Connectedness of Heff in incomplete and quasi-complete model spaces

The claim I want to establish: if the cluster operator S contains the open and quasi-open operators, and its closed part is set to zero, then Heff is connected although PΩP ≠ P. If I impose PΩP = P instead, disconnected terms can enter Heff. Two distant H₂ molecules supply the proof of the second statement.

1. Premises and classification

I work with orthonormal spin orbitals and a number-conserving Hamiltonian H = H₀ + λV. The orbitals are core (filled in every model determinant), virtual (empty in every model determinant) or valence. Core and virtual orbitals together are called inactive. P projects on the span of a chosen set of determinants with a fixed electron number, and Q = 1 − P.

All operators are expanded in strings, normal ordered with respect to one reference determinant taken from P. A normal-ordered string is, up to sign, a product of creation and annihilation operators, so it turns a determinant into ± one determinant or into zero. This permits a classification by labels:

• closed: every determinant of P goes to P or to zero;
• open: not closed, with at least one inactive label;
• quasi-open: not closed, with valence labels throughout.

A quasi-open string takes at least one determinant of P to Q, but it may take another one to P.

H₀ is a one-electron operator, diagonal in the orbitals, with orbital energies ε. For a string t,

[H₀, t] = Δ_t t,  Δ_t = (sum of ε over creation labels) − (sum of ε over annihilation labels).

I assume Δ_t ≠ 0 for every string that is not closed. V is a sum of connected vertices. The expansions in λ are read order by order; where I assign λ a value, I assume that they converge or I use a closed-form solution.

An operator is called connected if it is a sum of terms in which all vertices of H are joined by contractions. A single vertex counts as connected.

2. Why PΩP differs from P

Put Ω = exp(S), with S made of open and quasi-open strings: S = S_o + S_q.

A string with an inactive quasi-particle annihilator gives zero on P, because that annihilator can be moved to the right, where it meets a filled core and empty virtuals. Such a string is closed. Hence no string in S removes an inactive excitation, while each string in S_o creates one. Any product in exp(S) with a factor from S_o therefore ends outside P or vanishes, and

PΩP = P exp(S_q) P = P + P S_q P + ½ P S_q² P + …

There are two ways for this to differ from P.

(a) General incomplete space. A single quasi-open string may connect two determinants of P, so P S_q P need not vanish. Section 5 has an example.

(b) Quasi-complete space. Here the valence orbitals are divided into groups, each group holds a fixed number of electrons, and P contains all distributions within the groups. A string that changes the group populations takes every determinant of P to Q or to zero. A string that preserves them is closed if its labels are valence labels. So P S_q P = 0. But a transfer from group 1 to group 2 followed by the reverse transfer restores the populations, and the product can be closed.

The smallest case of (b) has one orbital in each group and one electron in each group, with opposite spins. Take

S_q = x t + y t′,  t = a†(2α) a(1α),  t′ = a†(1α) a(2α).

Acting on |1α 2β⟩, t gives |2α 2β⟩, which lies in Q, and t′ brings it back. On this pair of determinants S_q² = xy, since each of the two steps contributes one factor. Summing the even powers gives

⟨1α 2β| exp(S_q) |1α 2β⟩ = 1 + xy/2! + (xy)²/4! + … = cosh √(xy),

for x, y > 0. This differs from 1 although P S_q P = 0.

3. Equation for S without intermediate normalisation

Define the transformed Hamiltonian

W = exp(−S) H exp(S) = H + [H, S] + ½ [[H, S], S] + …

I fix S by demanding that the coefficient of every open and every quasi-open string in W vanish. There is one condition for each amplitude in S. The closed part of S is zero; this replaces the condition PΩP = P.

All strings left in W are closed, hence

W P = P W P.

Multiplying by exp(S) from the left gives

H exp(S) P = exp(S) W P = exp(S) P (P W P).

This is the Bloch equation HΩP = ΩP Heff with

Heff = P W P.

If Heff c = E c with c ≠ 0 in P, then H exp(S)c = E exp(S)c. The vector exp(S)c is nonzero because exp(S) has the inverse exp(−S). So every eigenvalue of Heff is an eigenvalue of H, and PΩP = P was not used anywhere.

4. Connectedness

Step 1: a commutator of connected operators is connected. For two number-conserving normal-ordered strings X and Y, Wick's theorem gives

XY = {XY} + terms with at least one contraction between X and Y,
YX = {YX} + terms with at least one contraction between Y and X.

Each string contains an even number of fermion operators, so {XY} = {YX}. The uncontracted parts cancel in [X, Y]. Each remaining term joins X to Y, and if X and Y are connected, so is the result.

Step 2: induction over orders. Write S = λS₁ + λ²S₂ + … At order n,

W_n = [H₀, S_n] + R_n,

where R_n contains V and S₁, …, S_(n−1), but not S_n. The first two are

R₁ = V,  R₂ = [V, S₁] + ½ [[H₀, S₁], S₁].

Let r_t be the coefficient of the string t in R_n. Since [H₀, t] = Δ_t t, the condition on W_n gives

S_n = − Σ_t (r_t / Δ_t) t,  t open or quasi-open.

R₁ = V is connected, so S₁ is connected. If S₁, …, S_(n−1) are connected, then R_n is connected: it consists of V and nested commutators, where a commutator with H₀ merely multiplies each string by its Δ_t. Selecting strings by their labels and dividing by Δ_t introduces no product of unjoined pieces. So S_n is connected, and the induction closes.

Step 3: W_n is the closed part of R_n, because [H₀, S_n] has no closed part. It is therefore connected at each order, and Heff is the restriction to P of a connected operator.

Step 4: consequence for separate systems. Let H = H_A + H_B, with each vertex carrying orbitals of A or of B. A nonzero contraction needs a shared orbital, so a connected term cannot join a vertex of A to a vertex of B. Thus

S = S_A + S_B,  W = W_A + W_B.

I will use this as a criterion: if an effective operator for noninteracting A and B cannot be written as P(O_A + O_B)P, it contains disconnected terms.

5. Two distant H₂ molecules

Each molecule X = A, B has two electrons in the orbitals σg and σu. In the singlet gerade sector there are two configurations, g = σg² and u = σu²; the configuration σgσu is ungerade and does not mix with them. The molecules neither interact nor exchange electrons. With the energy of g as zero on each molecule,

h_X = Δ_X n_X + K_X (b_X† + b_X),  Δ_X > 0, K_X > 0.

Here b_X† turns g into u and gives zero on u, b_X is its adjoint, and n_X = b_X† b_X. Here Δ_X without a string label is the configuration gap, and K_X is the coupling, which plays the role of λV.

The four product states are gg, ug, gu and uu, with A written first. I remove the doubly excited product uu:

P = span{gg, ug, gu},  Q = span{uu}.

The operator b_A† takes gg to ug, inside P, and gu to uu, outside P. It is quasi-open, and so is b_B†. The operators b_X and n_X are closed. The product b_A† b_B† takes gg to uu and is quasi-open too.

Following section 4, I try S = s_A b_A† + s_B b_B†. For one molecule, in the order g, u and with (b†)² = 0,

exp(s b†) = [[1, 0], [s, 1]],

exp(−s b†) h exp(s b†) = [[Ks, K], [K + Δs − Ks², Δ − Ks]].

The lower left element multiplies the quasi-open b†, so it must vanish:

K + Δs − Ks² = 0.

The root that goes to zero with K is

s = [Δ/2 − √(Δ²/4 + K²)] / K.

With e = Ks and f = Δ − e, the transformed one-molecule Hamiltonian is [[e, K], [0, f]]. The operators of different molecules commute, so W = W_A + W_B, and W has no element from P to uu. In the order gg, ug, gu,

Heff =
[ e_A + e_B,  K_A,  K_B ]
[ 0,  f_A + e_B,  0 ]
[ 0,  0,  e_A + f_B ]

It is additive, and its eigenvalues stand on the diagonal. The price is a normalisation matrix different from the identity:

N = PΩP =
[ 1, 0, 0 ]
[ s_A, 1, 0 ]
[ s_B, 0, 1 ]

6. The same target space with PΩP = P

Let Ω′ span the same target space and satisfy PΩ′P = P. Then Ω′P = ΩP M for some matrix M on P. Projecting with P gives P = N M, so M = N⁻¹ and

Ω′P = ΩP N⁻¹,  Heff′ = N Heff N⁻¹.

The uu row of Ω is (s_A s_B, s_B, s_A). The inverse N⁻¹ follows from N by reversing the signs of s_A and s_B. The uu row of Ω′ is therefore

(s_A s_B − s_B s_A − s_A s_B, s_B, s_A) = (−s_A s_B, s_B, s_A).

As an operator, Ω′ = exp(Y) with

Y = −s_A s_B b_A† b_B† + s_B n_A b_B† + s_A n_B b_A†.

Indeed Y maps P into uu and gives zero on uu, so Y² = 0 and exp(Y) = 1 + Y. The first term is a product of an amplitude of A and an amplitude of B with no contraction between them. Intermediate normalisation has forced a disconnected term into the cluster operator.

For the effective Hamiltonian, PΩ′P = P gives Heff′ = PHΩ′P = PHP + PHQΩ′P. The elements of H from uu are K_B to ug, K_A to gu and zero to gg. Hence

Heff′ =
[ 0,  K_A,  K_B ]
[ K_A − K_B s_A s_B,  Δ_A + K_B s_B,  K_B s_A ]
[ K_B − K_A s_A s_B,  K_A s_B,  Δ_B + K_A s_A ]

The element ⟨gu|Heff′|ug⟩ = K_A s_B moves the excitation from A to B, although the molecules do not interact. For any O_A + O_B this element is zero: O_A leaves B unchanged, O_B leaves A unchanged, and ug and gu differ on both molecules. Since K_A s_B ≠ 0, the criterion of section 4 shows that Heff′ contains disconnected terms.

The complete Heff′ is similar to Heff and has the same eigenvalues. Truncation removes this protection. Take identical molecules and put κ = K/Δ. The root expands as s = −κ + κ³ + …, so through third order in K

Heff′ ≈ Δ ×
[ 0,  κ,  κ ]
[ κ − κ³,  1 − κ²,  −κ² ]
[ κ − κ³,  −κ²,  1 − κ² ]

The combination ug − gu has the eigenvalue Δ(1 − κ² + κ²) = Δ. In the space of gg and (ug + gu)/√2, the trace is Δ(1 − 2κ²) and the determinant is −2Δ²κ²(1 − κ²). The upper root is

E₊ = (Δ/2) [1 − 2κ² + √(1 + 4κ² − 4κ⁴)] = Δ(1 − 2κ⁴ + …).

So the truncated Heff′ splits two levels that are degenerate for noninteracting identical molecules. In the connected form, e and f = Δ − e are truncated together, and e + f = Δ at each order. Both levels stay at Δ.

7. Numerical illustration

For two identical model molecules I use an assumed gap Δ = 20 eV and an assumed coupling K = 5 eV. The results belong to this model.

The amplitude is s = −0.236, and the energy of one molecule relative to g is e = −1.18 eV. The connected Heff has the eigenvalues 2e = −2.36 eV and, twice, Δ = 20 eV. Diagonalising the four-state H gives the same three values and the fourth, 2f = 42.4 eV, which belongs to the state outside the target space.

The elements that reveal the difference are:

• ⟨gu|Heff|ug⟩ = 0 with open and quasi-open operators in S;
• ⟨gu|Heff′|ug⟩ = Ks = −1.18 eV with PΩ′P = P.

The disconnected transfer element is as large as the energy e of a whole molecule, because both equal Ks. After truncation at third order, Heff′ puts the symmetric excited level at 19.860 eV and the antisymmetric one at Δ. This is a false splitting of 0.140 eV between molecules that do not interact; the connected Heff at the same order gives zero.

The excited-level energy after truncation at third order is plotted against the coupling K, with the gap held at Δ = 20 eV. Both levels of the connected Heff and the antisymmetric level of Heff′ stay at Δ, while the symmetric level of Heff′ falls further below them as K grows.

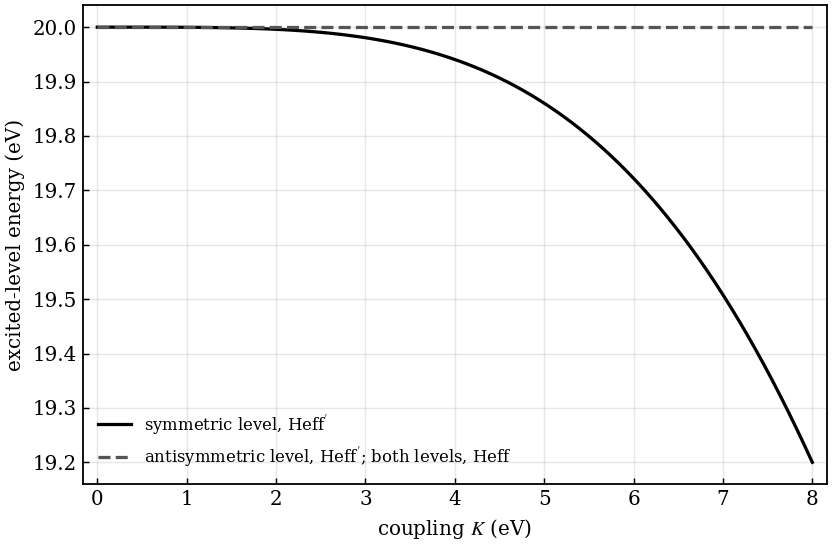

